**Lecturer:** A free-standing fluoropolymer pellicle of thickness $d$ = 800 nm is lit at normal incidence by a monochromatic plane wave of vacuum wavelength $\lambda$ = 193 nm. Model the film as flat, uniform, non-magnetic and lossless, with an assumed refractive index $n$ = 1.4. The medium on both sides has index 1. The transmittance $T$ is the transmitted irradiance divided by the incident irradiance. Find

- (a) $T$ for the film as it stands;
- (b) the largest and the smallest $T$ that a change of thickness can produce, and the thickness nearest to $d$ at which each occurs;
- (c) the thickness error allowed on either side of that maximum if $T$ must be at least 0.99.

**Student:** Each surface reflects a fraction $R$ and passes $1-R$. Two surfaces give $(1-R)^2$, and no thickness appears. What is there to find in (b)?

**Lecturer:** Your product follows one path, straight through. Light can also be reflected twice inside the film, or four times, and so on, before it leaves in the same forward direction. These waves have fixed phase differences, so their fields must be added before squaring. Start with one surface.

### One surface

**Lecturer:** Take the time factor $e^{-i\omega t}$, so that a forward wave in the film varies as $e^{2\pi i n z/\lambda}$. The tangential electric and magnetic fields are continuous at a surface. In a non-magnetic medium the magnetic amplitude is proportional to index times electric amplitude, with opposite sign for a backward wave. For a unit electric amplitude going from index $n_1$ to $n_2$,

$$1+r=t,\qquad n_1(1-r)=n_2t,$$

which gives

$$r=\frac{n_1-n_2}{n_1+n_2},\qquad t=\frac{2n_1}{n_1+n_2}.$$

For our film this means

$$t_{\rm in}=\frac{2}{n+1},\qquad t_{\rm out}=\frac{2n}{n+1},\qquad r'=\frac{n-1}{n+1},$$

where $r'$ is the reflection coefficient seen from inside, at either face.

**Student:** With $n>1$, your $t_{\rm out}$ is greater than 1. Does the exit surface create energy?

**Lecturer:** No. $t_{\rm out}$ is a ratio of electric amplitudes, and irradiance is proportional to $n|E|^2$. The fraction of irradiance that passes the exit surface is

$$\frac{1}{n}\,t_{\rm out}^2=\frac{4n}{(n+1)^2}=1-R,\qquad R=r'^2=\left(\frac{n-1}{n+1}\right)^2.$$

The product $t_{\rm in}t_{\rm out}$ has the same value, $1-R$.

### All the paths

**Lecturer:** One crossing of the film adds the phase

$$\varphi=\frac{2\pi nd}{\lambda}.$$

The direct wave leaves with amplitude $(1-R)e^{i\varphi}$. Each further round trip contributes two inside reflections and two crossings, hence a factor $Re^{2i\varphi}$. Since $R<1$, the geometric series converges:

$$\tau=(1-R)e^{i\varphi}\sum_{j=0}^{\infty}\left(Re^{2i\varphi}\right)^j=\frac{(1-R)e^{i\varphi}}{1-Re^{2i\varphi}}.$$

The outer media are identical, so $T=|\tau|^2$. The squared modulus of the denominator is

$$1+R^2-2R\cos2\varphi=(1-R)^2+4R\sin^2\varphi.$$

Therefore

$$T=\frac{1}{1+F\sin^2\varphi},\qquad F=\frac{4R}{(1-R)^2}=\frac{(n^2-1)^2}{4n^2}.$$

**Student:** At $\sin\varphi=0$ that says $T=1$. Both surfaces still reflect. Where has the reflected light gone?

**Lecturer:** Add the backward waves too. The front face, seen from outside, has reflection coefficient $-r'$. The other backward waves enter, reflect at the back face and leave through the front, with any number of extra round trips:

$$\rho=-r'+\frac{(1-R)r'e^{2i\varphi}}{1-Re^{2i\varphi}}=-r'\,\frac{1-e^{2i\varphi}}{1-Re^{2i\varphi}}.$$

At $\varphi=m\pi$, with $m$ a positive integer, the numerator vanishes: the waves from inside cancel the first reflection. For any thickness,

$$|\rho|^2=\frac{4R\sin^2\varphi}{(1-R)^2+4R\sin^2\varphi}=1-T.$$

The energy balance closes, as a lossless film requires.

### The extremes

**Lecturer:** Because $F>0$, $T$ is largest where $\sin^2\varphi=0$ and smallest where $\sin^2\varphi=1$:

$$T_{\max}=1\ \text{ at }\ nd=\frac{m\lambda}{2},\qquad T_{\min}=\frac{1}{1+F}=\frac{4n^2}{(n^2+1)^2}\ \text{ at }\ nd=\left(m+\tfrac12\right)\frac{\lambda}{2}.$$

The last step uses $4n^2+(n^2-1)^2=(n^2+1)^2$. In the formula for the minima, $m=0$ is also allowed.

**Student:** Then put the numbers in. I still expect something close to my $(1-R)^2$.

**Lecturer:** The surface reflectance is $R$ = 0.02778, and $F$ = 0.1176. Count the optical thickness in half wavelengths:

$$q=\frac{2nd}{\lambda}$$

= 2 × 1.4 × 800 nm / (193 nm) = 11.606.

The nanometres cancel. Then $\varphi=\pi q$ = 36.462 rad and $\sin^2\varphi$ = 0.8927. For part (a),

$T$ = 1 / (1 + 0.1176 × 0.8927) = 0.9050.

Your product gives 0.9452, which is higher than this film's transmittance.

**Student:** So the film loses too much. I would make it slightly thinner. Less material should pass more light.

**Lecturer:** Check the order first. Here $q$ lies between 11 and 12, and it is nearer to 12. One unit of $q$ corresponds to a thickness step

$$\frac{\lambda}{2n}$$

= 193 nm / (2 × 1.4) = 68.93 nm.

The nearest maximum is at

$d_{\max}$ = 12 × 68.93 nm = 827.1 nm,

and the nearest minimum is at

$d_{\min}$ = 11.5 × 68.93 nm = 792.7 nm.

At the minimum, $T_{\min}$ = 0.8948. Removing 7.3 nm therefore lowers the transmittance to its smallest value. Adding 27.1 nm raises it to 1. In a lossless film the thickness acts through phase, and there is no absorption for a thinner film to reduce.

### The tolerance

**Student:** A perfect maximum needs a perfect thickness. How much error can I afford?

**Lecturer:** Write the thickness as $d_{\max}+\Delta$. Since $2\pi nd_{\max}/\lambda$ is a multiple of $\pi$,

$$\sin^2\varphi=\sin^2\!\left(\frac{2\pi n\Delta}{\lambda}\right).$$

Let $T_0$ be the required transmittance, with $T_{\min}<T_0<1$. The condition $T\ge T_0$ becomes

$$\sin^2\!\left(\frac{2\pi n\Delta}{\lambda}\right)\le\frac{1/T_0-1}{F}.$$

On the interval around this maximum, the largest allowed error is

$$\Delta_0=\frac{\lambda}{2\pi n}\arcsin\sqrt{\frac{1/T_0-1}{F}}.$$

For $T_0$ = 0.99, the square root is 0.2931 and its arcsine is 0.2975 rad. The prefactor is 21.94 nm, so

$\Delta_0$ = 21.94 nm × 0.2975 = 6.53 nm.

The thickness must lie between 820.6 nm and 833.7 nm. The original film lies outside this window.

Thickness $d$ is varied in the plot of $T$, with $n$ = 1.4 and $\lambda$ = 193 nm held fixed. The curve rises above the required $T_0$ = 0.99 only in narrow windows around its maxima, while the original film, at 800 nm, sits close to a minimum.

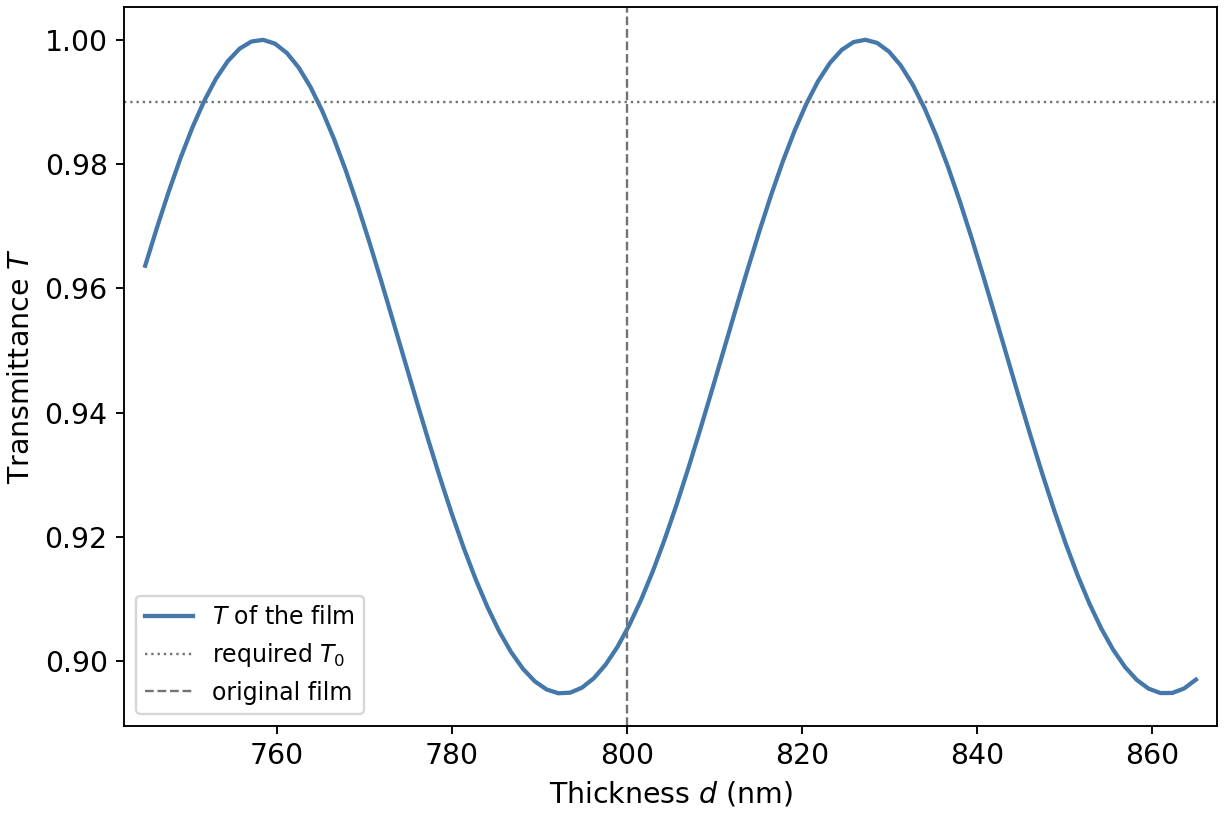

**Student:** You assumed the index. Suppose I build the film at your $d_{\max}$ and its index turns out to be 1.41. Does the answer collapse?

**Lecturer:** Take that as a second assumed index, $n_2$ = 1.41, and use the same formula. Now

$$q_2=\frac{2n_2d_{\max}}{\lambda}$$

= 12.086, so the film is no longer a whole number of half wavelengths thick. Its coefficient is $F_2$ = 0.1228, and its transmittance is 0.9914. This still meets the requirement of part (c). To restore $T=1$ at the same order, the thickness would have to be 821.3 nm. The maximum value does not depend on the index, but its position does.

### What the power argument gives

**Student:** Let me rescue my approach. I add the powers of all the paths, including the repeated reflections, and ignore phase. Does that sum mean anything?

**Lecturer:** It gives the mean transmittance over one thickness period. Write $T$ as the squared modulus of the series for $\tau$. Averaged over $\varphi$ from 0 to $\pi$, each product of two different terms vanishes, because it contains $e^{2ik\varphi}$ with a nonzero integer $k$. What remains is your sum of powers:

$$\langle T\rangle=(1-R)^2\sum_{j=0}^{\infty}R^{2j}=\frac{1-R}{1+R}=\frac{2n}{n^2+1}.$$

For $n$ = 1.4 this is 0.9459. Comparison with the minimum gives

$$T_{\min}=\langle T\rangle^2.$$

**Student:** So my power sum describes an evenly spread set of thicknesses, while a single film needs its phase.

**Lecturer:** Yes. For the model film with $n$ = 1.4, the answers are:

| Part | Quantity | Result |
|---|---|---|
| (a) | $T$ at 800 nm | 0.9050 |
| (b) | Largest $T$, nearest thickness | 1 at 827.1 nm |
| (b) | Smallest $T$, nearest thickness | 0.8948 at 792.7 nm |
| (c) | Allowed error about the maximum | ± 6.53 nm |